Dear Colleague,

Your carbon-rich layer lies between the end-of-range damage and the boron marker. It passes a fraction 1/cosh(L/λ) of the interstitial flux that enters it, where L is its thickness and λ is a trapping length set by the carbon traps. The interstitial diffusivity drops out of this fraction. Below I derive the result from stated premises, extend it to an anneal with changing temperature, bound the effect of trap filling, and work through one set of numbers.

1. PREMISES AND CONVENTIONS

The coordinate x runs from the damage side of the layer, x = 0, to the marker side, x = L. Fluxes count as positive towards the marker. C(x,t) is the concentration of free silicon interstitials, and D_I > 0 is their diffusivity, uniform across the layer.

(a) Averaged over the wafer plane, the problem depends on x alone. The interstitials diffuse without drift, so their flux is J = −D_I ∂C/∂x.

(b) The traps are immobile and have the uniform initial concentration C_s. C_s counts active trapping sites, which may be fewer than the carbon atoms.

(c) Each trap is a sphere of capture radius a, the same at all temperatures considered. An interstitial that touches the sphere is held for good. The traps act independently, each one is fed by the local mean concentration C, and capture proceeds at its steady rate.

(d) Inside the layer there is no other source or loss of interstitials.

(e) The marker side is a perfect sink: C(L) = 0. Every interstitial that reaches x = L leaves the layer for good.

(f) The traps are unsaturated: their active concentration stays at C_s. Section 6 relaxes this premise.

The incident flux is the net flux J(0) through the front face, that is, arrivals from the damage minus interstitials that diffuse back out. The transmitted flux is J(L).

2. THE CAPTURE RATE OF ONE TRAP

Let r be the distance from the centre of a trap and c(r) the steady concentration around it. No interstitials are lost outside the sphere, so the same current crosses every concentric shell:

   d/dr (r² dc/dr) = 0.

Integrating twice gives c = A + B/r. Far from the trap c equals the mean value C, hence A = C. At the capture surface c(a) = 0, hence B = −aC. Therefore

   c(r) = C (1 − a/r),   dc/dr at r = a equals C/a.

The inward current is the area of the sphere times D_I times this gradient:

   4πa² · D_I · C/a = 4πa D_I C.                        (1)

The rate constant per trap is thus 4πa D_I. With C_s traps per unit volume, the capture rate per unit volume is 4πa D_I C_s C.

3. THE STEADY BALANCE

Take a slice between x and x + dx. In the steady state, the flux entering minus the flux leaving equals the capture inside:

   J(x) − J(x + dx) = 4πa D_I C_s C dx.

Dividing by dx and letting dx go to zero gives −dJ/dx = 4πa D_I C_s C. Inserting J = −D_I dC/dx gives

   D_I d²C/dx² = 4πa D_I C_s C.

Both sides carry the factor D_I, which is positive and cancels:

   d²C/dx² = C/λ²,   λ = (4πa C_s)^(−1/2).              (2)

The product a C_s has the dimension of an inverse area, so λ is a length.

The cancellation has a direct meaning. One free interstitial is captured at the rate 4πa D_I C_s = D_I/λ², and the time scale for diffusing across the layer is L²/D_I. Their product is L²/λ². A faster interstitial crosses sooner and finds traps sooner, by the same factor.

4. SOLUTION AND TRANSMISSION

Measure distance from the sink by y = L − x. Equation (2) keeps its form in y, and its general solution is

   C = A sinh(y/λ) + B cosh(y/λ).

The perfect sink requires C = 0 at y = 0, so B = 0. Since d/dx = −d/dy, the flux towards the marker is

   J = −D_I dC/dx = D_I dC/dy = (D_I A/λ) cosh(y/λ).

At the back face, y = 0 and J(L) = D_I A/λ. At the front face, y = L and J(0) = (D_I A/λ) cosh(L/λ). The amplitude A cancels in the ratio:

   T = J(L)/J(0) = 1/cosh(L/λ).                         (3)

This is the transmission of the barrier. Expressing A through the incident flux gives the full profile:

   C(x) = [J(0) λ/D_I] · sinh((L − x)/λ)/cosh(L/λ).     (4)

At a given incident flux, a larger D_I lowers the concentration everywhere in proportion to 1/D_I. It leaves the flux at every depth unchanged.

The trapped part provides a check on (3). Integrating the capture rate D_I C/λ² over the layer, with C from (4), gives

   [J(0)/λ] ∫₀ᴸ sinh((L − x)/λ) dx / cosh(L/λ) = J(0) [1 − 1/cosh(L/λ)].

This equals J(0) − J(L), so trapped and transmitted interstitials together account for all that entered.

5. CONSEQUENCES FOR THE LAYER DESIGN

Write u = L/λ. For a thin layer, expanding (3) gives T = 1 − u²/2 + O(u⁴), so the trapped fraction starts quadratically in thickness. For a thick layer, cosh u approaches exp(u)/2, and T approaches 2 exp(−u).

Solving (3) for the thickness that gives a chosen transmission T yields

   L = λ arcosh(1/T).                                   (5)

Now hold the number of traps per unit area, Q = C_s L, fixed. Then

   u² = 4πa C_s L² = 4πa Q L.                           (6)

At fixed Q, a wider layer has a larger u and a smaller transmission. The same traps stop more interstitials when they are spread over a greater depth, because an interstitial then wanders longer among them before it reaches the sink.

6. CHANGING TEMPERATURE AND TRAP FILLING

An anneal has a beginning and an end, D_I follows the temperature, and irreversible traps fill up. All three can be treated together. Let D_I(t) vary in time, and let n(x,t) be the concentration of traps still active, with n = C_s at the start. Each trap holds one interstitial and is then inactive. Premises (a) to (e) remain, and the layer contains no free interstitials before or after the anneal. The balances are

   ∂C/∂t = D_I ∂²C/∂x² − 4πa D_I n C,
   ∂n/∂t = −4πa D_I n C.

Define ψ(x) = ∫ D_I C dt over the whole anneal. The fluence through depth x, meaning the time integral of J, is Φ(x) = −dψ/dx. Integrating the first balance over time removes its left side, because C is zero at both ends of the interval:

   d²ψ/dx² = 4πa ∫ D_I n C dt.                          (7)

First suppose that n stays at C_s. The right side of (7) is then ψ/λ², and ψ(L) = 0. This is the problem of Sections 3 and 4 with ψ in place of C, so

   Φ(L)/Φ(0) = 1/cosh(L/λ).

The steady flux ratio is therefore also the fluence ratio of a complete transient, for any temperature history that satisfies the premises.

Next let the traps fill. The second balance integrates to

   n = C_s exp(−4πa ∫₀ᵗ D_I C dt′) ≥ C_s exp(−4πa ψ) ≥ C_s (1 − 4πa ψ),

where the last step uses exp(−z) ≥ 1 − z. To bound ψ, use y = L − x again. The slope dψ/dy equals the fluence. By (7) it does not decrease with y, so it nowhere exceeds Φ(0). Since ψ = 0 at y = 0, it follows that ψ ≤ Φ(0) L. Hence

   (1 − ε) C_s ≤ n ≤ C_s,   ε = 4πa L Φ(0),             (8)

which is useful when ε < 1. Inserting (8) into (7) gives

   (1 − ε) ψ/λ² ≤ d²ψ/dy² ≤ ψ/λ².                       (9)

Integrating twice from the sink, where ψ = 0 and dψ/dy = Φ(L), gives

   ψ(y) = Φ(L) y + ∫₀ʸ (y − z) ψ″(z) dz.

The weight y − z is not negative. I can therefore replace ψ″ by its upper bound ψ/λ² and insert the resulting inequality into itself repeatedly. The terms produced are Φ(L) [y + y³/(3! λ²) + y⁵/(5! λ⁴) + …], which is the series of Φ(L) λ sinh(y/λ). After m insertions the remainder is at most the maximum of ψ times (y/λ)^(2m)/(2m)!, which tends to zero. Thus ψ ≤ Φ(L) λ sinh(y/λ). The lower bound follows in the same way, with λ replaced by λ/√(1 − ε).

Integrating (9) once over the layer with these bounds gives

   Φ(L) cosh(√(1 − ε) L/λ) ≤ Φ(0) ≤ Φ(L) cosh(L/λ),

and therefore

   1/cosh(L/λ) ≤ Φ(L)/Φ(0) ≤ 1/cosh(√(1 − ε) L/λ).      (10)

Trap filling can raise the transmission above (3), and (10) limits by how much. As the incident fluence goes to zero, ε vanishes and the two bounds meet.

7. WHAT A COMPARISON WITHOUT CARBON MEASURES

Suppose you compare two wafers, one with carbon and one without, and determine the flux at the marker side in each. The result depends on what the damage holds fixed.

If the damage delivers the same net flux J(0) in both wafers, the carbon-free layer transmits all of it, and the ratio of the two transmitted fluxes is T from (3).

If instead the damage holds the same concentration C(0) = C₀ at the front face, the profile with carbon is C₀ sinh((L − x)/λ)/sinh(L/λ), and its flux at the back is D_I C₀/[λ sinh(L/λ)]. Without carbon the profile is a straight line, and the flux is D_I C₀/L. The ratio is

   S = u/sinh u.                                        (11)

For u > 0, S exceeds T. This is equivalent to u cosh u − sinh u > 0, and that expression is zero at u = 0 and has the positive derivative u sinh u. With the concentration fixed, the traps steepen the profile at the front face and draw more interstitials out of the damage, which offsets part of the trapping.

The perfect sink matters as well. Replace premise (e) by J(L) = v C(L), with a finite removal velocity v. The solution of (2) with this condition is

   C = J(L) [(1/v) cosh(y/λ) + (λ/D_I) sinh(y/λ)],

and evaluating D_I dC/dy at y = L gives

   J(L)/J(0) = 1/[cosh u + (D_I/(vλ)) sinh u].          (12)

This is smaller than (3) and tends to (3) as v grows without limit. If v does not scale with D_I, the ratio depends on D_I. The independence of D_I in (3) thus uses, among the premises, a capture rate proportional to D_I and a perfect sink.

8. A NUMERICAL ILLUSTRATION

Consider a model carbon-rich layer of thickness L = 10 nm with C_s = 10¹⁹ cm⁻³ active traps, between end-of-range damage and a boron marker whose side acts as the perfect sink. The capture radius is an assumed parameter, a = 0.3 nm. Over the whole anneal, a net fluence Φ(0) = 10¹¹ cm⁻² enters the layer. The results belong to this model. No value of D_I is needed.

Equation (2) gives the trapping length

   λ = 5.15 nm,   so   L/λ = 1.94.

The capture spheres occupy the volume fraction (4π/3) a³ C_s = a²/(3λ²) = 0.113 percent.

Equation (3) gives the transmission

   T = 1/cosh(L/λ) = 28.1 percent,

and the traps hold the remaining 71.9 percent.

For the filling of the traps, (8) gives ε = 3.77 percent. By (10), the transmitted share of the fluence then lies between 28.1 and 29.1 percent. In absolute terms, between 2.81 × 10¹⁰ and 2.91 × 10¹⁰ interstitials per cm² reach the marker side.

If the damage fixes the concentration at the front face instead of the flux, the comparison with a carbon-free wafer gives S = 56.9 percent by (11). The same barrier then appears weaker.

Both flux ratios fall as the layer gets thicker, but S stays above T, and the factor between them grows. The curves show (3) and (11) against the thickness L on a logarithmic vertical scale, with C_s = 10¹⁹ cm⁻³ and a = 0.3 nm held fixed.

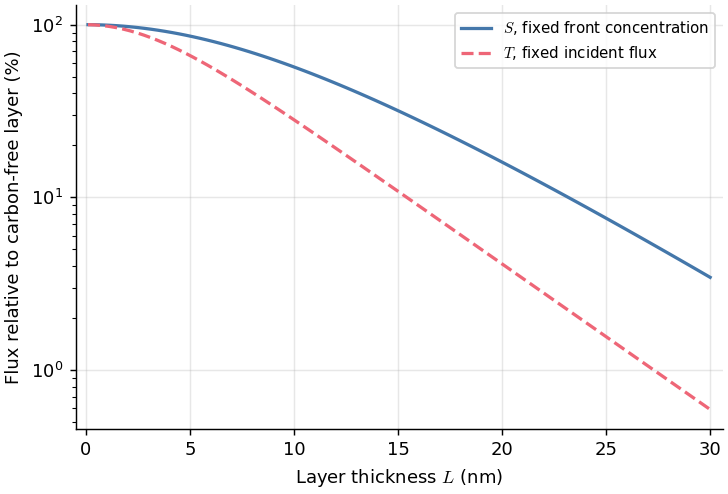

Two design figures follow for unsaturated traps. Spreading the same number of traps per unit area over twice the thickness multiplies L/λ by √2, by (6), and lowers the transmission to 12.8 percent. Keeping C_s and asking for a transmission of 1 percent requires, by (5), a layer of thickness 27.3 nm.